\section*{How does the current imbalance of two parallel SiC JFET dies respond to layout, transconductance and gate slope?}

I am modelling two n-channel SiC JFET dies in parallel. Their pinch-off voltages differ by $\Delta V=V_B-V_A=$ 1~V, so die A has the lower turn-on threshold. Each source reaches the common source node through its own inductance $L_s$, and a stiff driver sets the voltage $v_G$ between both gates and that common node. Both drains stay at a potential high enough for saturation. I take a linear channel law,
\begin{equation}
i_k=g_m\,(v_{GS,k}-V_k)\quad\text{for } v_{GS,k}>V_k,\qquad i_k=0\ \text{otherwise},
\end{equation}
and neglect gate current and all capacitances.

My assumed model values are $g_m=$ 10~A/V and $L_s=$ 5~nH. At $t=0$ the gate steps from below both pinch-off voltages to an assumed $U=$ 5~V above $V_B$. I read the difference $\Delta=i_A-i_B$ at $t=$ 20~ns.

What happens to that reading if I change one thing at a time?
\begin{enumerate}
\item Double both source inductances.
\item Double the transconductance of both dies.
\item Run the source leads close together, so that they couple with an assumed mutual inductance $M=L_s/2$, fluxes aiding.
\item Replace the gate step by a ramp of assumed slope $S=$ 0.1~V/ns, with $t$ counted from the moment die B starts to conduct.
\end{enumerate}
I would like to see the sign before the algebra.

\section*{Answer}

\subsection*{The equation for the imbalance}

Each source inductance subtracts its voltage from the gate drive: $v_{GS,k}=v_G-L_s\,di_k/dt$. Insert this in the channel law, solve for $di_k/dt$ and subtract die B from die A. The common drive $v_G$ cancels:
\begin{equation}
\frac{d\Delta}{dt}=\frac{1}{L_s}\left(\Delta V-\frac{\Delta}{g_m}\right).
\label{eq:rate}
\end{equation}
The pinch-off spread pushes the currents apart. The term $\Delta/g_m$ is the difference in gate-source voltage, beyond the spread in pinch-off, that the unequal currents already require, and it opposes further growth.

After a gate step both inductor currents start from zero, so $\Delta(0)=0$. The solution is
\begin{equation}
\Delta(t)=g_m\Delta V\left(1-e^{-t/\tau}\right),\qquad \tau=g_mL_s .
\label{eq:sol}
\end{equation}
For $t\ll\tau$ it becomes $\Delta\simeq\Delta V\,t/L_s$, without $g_m$. The transconductance enters at the next order, through the term $-\Delta V\,t^2/(2g_mL_s^2)$.

For your model $\tau=$ 50~ns, and the reading is 3.30~A. The initial straight line would give 4~A, and the final value is 10~A.

\subsection*{Signs and bounds by reasoning}

Equation~\eqref{eq:rate} shows that the slope of $\Delta$ falls as $\Delta$ rises towards $g_m\Delta V$. The curve starts at zero and bends downwards, so for $t>0$
\begin{equation}
\tfrac12\Delta(t)<\Delta(t/2)<\Delta(t)<\Delta(2t)<2\Delta(t).
\label{eq:bounds}
\end{equation}

\textbf{1. Double $L_s$: the reading falls, by less than half.} Every rate in \eqref{eq:rate} is halved. The imbalance follows the same curve on a clock running at half speed, so the new reading is $\Delta(t/2)$.

\textbf{2. Double $g_m$: the reading rises, by less than a factor of two.} The initial slope $\Delta V/L_s$ is unchanged, but the opposing term is weaker at a given $\Delta$. Written for half the new imbalance, \eqref{eq:rate} is the old equation at half speed. The new reading is therefore $2\Delta(t/2)$.

\textbf{3. Couple the leads: the reading rises, by less than a factor of two.} The voltage on lead A is now $L_s\,di_A/dt+M\,di_B/dt$, and likewise for B with the indices exchanged. In the difference, $L_s$ is replaced by $L_s-M=L_s/2$. Flux shared by both leads acts on both gates alike and cannot oppose the imbalance. The clock runs twice as fast, and the new reading is $\Delta(2t)$.

This requires die B to conduct from the start, although the rising current in A lifts its source. Solving for the sum and the difference of the currents gives
\begin{equation}
\frac{di_B}{dt}=\frac{1}{L_s}\left[\frac{2U+\Delta V}{3}\,e^{-2t/(3\tau)}-\Delta V\,e^{-2t/\tau}\right].
\end{equation}
The negative term decays faster, so $i_B$ rises at all times if $U>\Delta V$. Your gate step meets this condition.

\textbf{4. Use a ramp: the reading rises.} Die A conducts alone for a time $\Delta V/S=$ 10~ns. When die B joins, A has a head start $\Delta_0>0$, and the premise of equal initial currents is gone. While A is alone, its inductance sees at most the voltage $St'$, where $t'$ runs from the start of conduction in A. Integration over the lead time gives the bound
\begin{equation}
\Delta_0<\frac{(\Delta V)^2}{2SL_s},
\end{equation}
which is 1~A here. Since \eqref{eq:rate} is linear, the head start adds $\Delta_0e^{-t/\tau}$ to the reading, which is less than this bound.

\subsection*{The calculation}

Let $x=t/\tau$ with the original $\tau$; here $x=$ 0.400. The factorisation $1-e^{-2y}=(1-e^{-y})(1+e^{-y})$ turns the first three answers into simple ratios to the original reading:
\begin{equation}
\frac{\Delta_1}{\Delta}=\frac{1}{1+e^{-x/2}},\qquad
\frac{\Delta_2}{\Delta}=\frac{2}{1+e^{-x/2}},\qquad
\frac{\Delta_3}{\Delta}=1+e^{-x}.
\end{equation}

For the ramp, die A alone obeys $\tau\,di_A/dt'+i_A=g_mSt'$ with $i_A(0)=0$, so
\begin{equation}
i_A(t')=g_mS\left[t'-\tau\left(1-e^{-t'/\tau}\right)\right].
\end{equation}
At $t'=\Delta V/S$ this is the head start. With $a=\Delta V/(S\tau)$,
\begin{equation}
\Delta_0=g_m\Delta V\left[1-\frac{1-e^{-a}}{a}\right].
\end{equation}
Adding $\Delta_0e^{-t/\tau}$ to \eqref{eq:sol} gives
\begin{equation}
\Delta_4(t)=g_m\Delta V\left[1-\frac{1-e^{-a}}{a}\,e^{-t/\tau}\right].
\end{equation}
Your ramp has $a=$ 0.200 and $\Delta_0=$ 0.937~A, below the bound found above. As $S\to\infty$, $a\to0$ and the result for the step returns.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Predicted sign & Reading (A) & Ratio to original \\
\hline
None & -- & 3.30 & 1 \\
1. $L_s\to2L_s$ & $-$ & 1.81 & 0.550 \\
2. $g_m\to2g_m$ & $+$ & 3.63 & 1.10 \\
3. $M=L_s/2$ & $+$ & 5.51 & 1.67 \\
4. Ramp & $+$ & 3.92 & 1.19 \\
\hline
\end{tabular}
\end{center}

All four signs agree with the reasoning, and the first three ratios lie within the bounds of \eqref{eq:bounds}. Among these changes, coupling the leads raises your reading most.

The ranking depends on when you read. As $t\to0$, doubling $g_m$ changes nothing, while doubling $L_s$ halves the imbalance. As $t\to\infty$ with both channels still saturated, the roles reverse: doubling $g_m$ doubles the imbalance, while changes 1, 3 and 4 all end at the original $g_m\Delta V$. Source inductance delays the imbalance caused by the pinch-off spread; it does not lower its final value.

The plot below shows the imbalance against time for your original model and the four changes, with $\Delta V=$ 1~V and, unless changed, $g_m=$ 10~A/V and $L_s=$ 5~nH; the ramp has $S=$ 0.1~V/ns. At your reading time the coupled leads give the highest curve, but from about 61~ns onwards the doubled transconductance does. The curves for changes 1, 3 and 4 approach the same final value as the original, at different speeds.

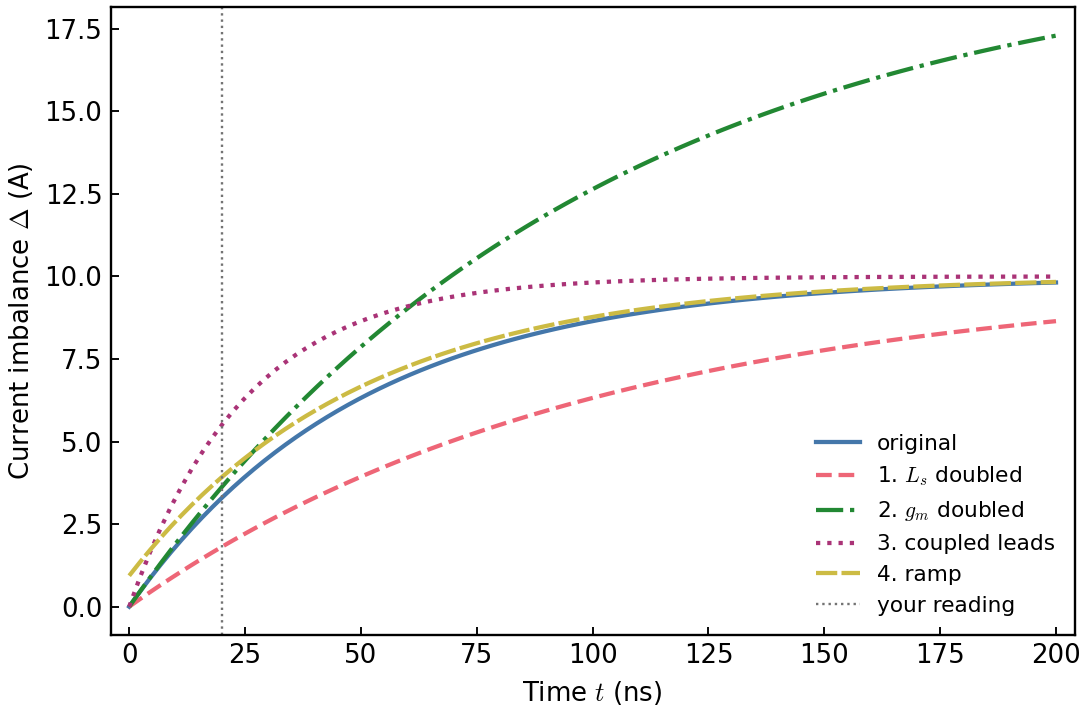

